# Exchange energy as a gap in a polygon

Take a regular pentagon of five carbon atoms, each contributing one $\pi$ orbital, and give it four $\pi$ electrons. This is a model of the cyclopentadienyl cation, C₅H₅⁺. Two electrons fill the lowest ring orbital. The other two share a pair of orbitals of equal energy, which can be written as waves running round the ring in opposite directions. From one atom to the next, the phase of one wave advances by 72° and that of the other falls by 72°.

Each wave spreads its electron evenly over the five atoms, so the average repulsion is the same however the two electrons are placed. What distinguishes the arrangements is the exchange energy $K$, by which two electrons of equal spin, one in each wave, lower their energy. It depends on the relative phase of the waves, which turns by 144° per atom:

$$K=\frac{1}{5}\sum_{j=0}^{4}V_{0j}\cos(144^\circ j)$$

Here $V_{0j}$ is the repulsion between an electron on atom 0 and one on atom $j$. It equals $U$ on the same atom, $V_1$ between neighbours and $V_2$ between second neighbours. The sum can be drawn: lay the five repulsions end to end as arrows, turning by 144° each time. The distance from start to end, counted positive to the right, is $5K$.

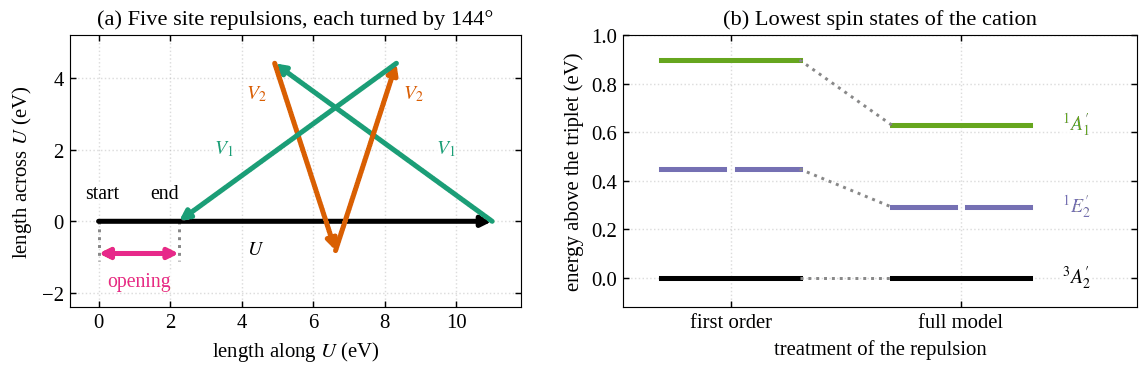

Read the length of the pink arrow in panel (a) and divide it by five. Then find that energy on the vertical axis of panel (b), in the column marked "first order". You arrive at the violet levels. A distance left open in a drawing of repulsions is thus also a spacing between spin states.

The rest of that column follows by counting. In the triplet (black), the two electrons have parallel spins and gain $K$. In the violet singlets, both electrons occupy the same wave, and this gain is absent. There are two such states, one for each wave, hence the broken line. In the green singlet, each wave holds one electron, but the exchange term now raises the energy by $K$. The levels therefore stand at $0$, $K$ and $2K$ above the triplet.

The drawing also shows what exchange responds to. The arrows have lengths of about 11, 7.5, 5.5, 5.5 and 7.5 eV, some 37 eV in all, yet the path ends close to where it began. Were all five equal, they would form a closed five-pointed star and $K$ would be zero, however strong the repulsion. Adding the same amount to every arrow adds only such a closed star, and leaves the opening unchanged. **The exchange energy between these two waves measures how unevenly the repulsion falls with distance, not how large it is.** Its sign is visible too. The path ends to the right of its start, so $K$ is positive and the triplet lies lowest. An end point to the left would turn the first-order ladder upside down.

First order keeps the electrons in their assigned orbitals. The column marked "full model" lets them also scatter into the empty orbitals as they avoid one another. This lowers the singlets more than the triplet, and the ladder contracts. Could a smaller opening account for the new levels? Compare the step from black to violet with the step from violet to green. On the left they are equal, as they must be for any value of $K$. On the right the upper step is the larger, so no single opening, put through the first-order rule, can reproduce both. The polygon gives the exchange energy exactly, but the spacing of the states now contains something more.

These levels belong to a rigid, regular pentagon with typical, rather rough carbon parameters. If the bonds may relax, the lowest singlet gains energy by distorting, and the triplet's lead becomes small enough to depend on the parameters chosen.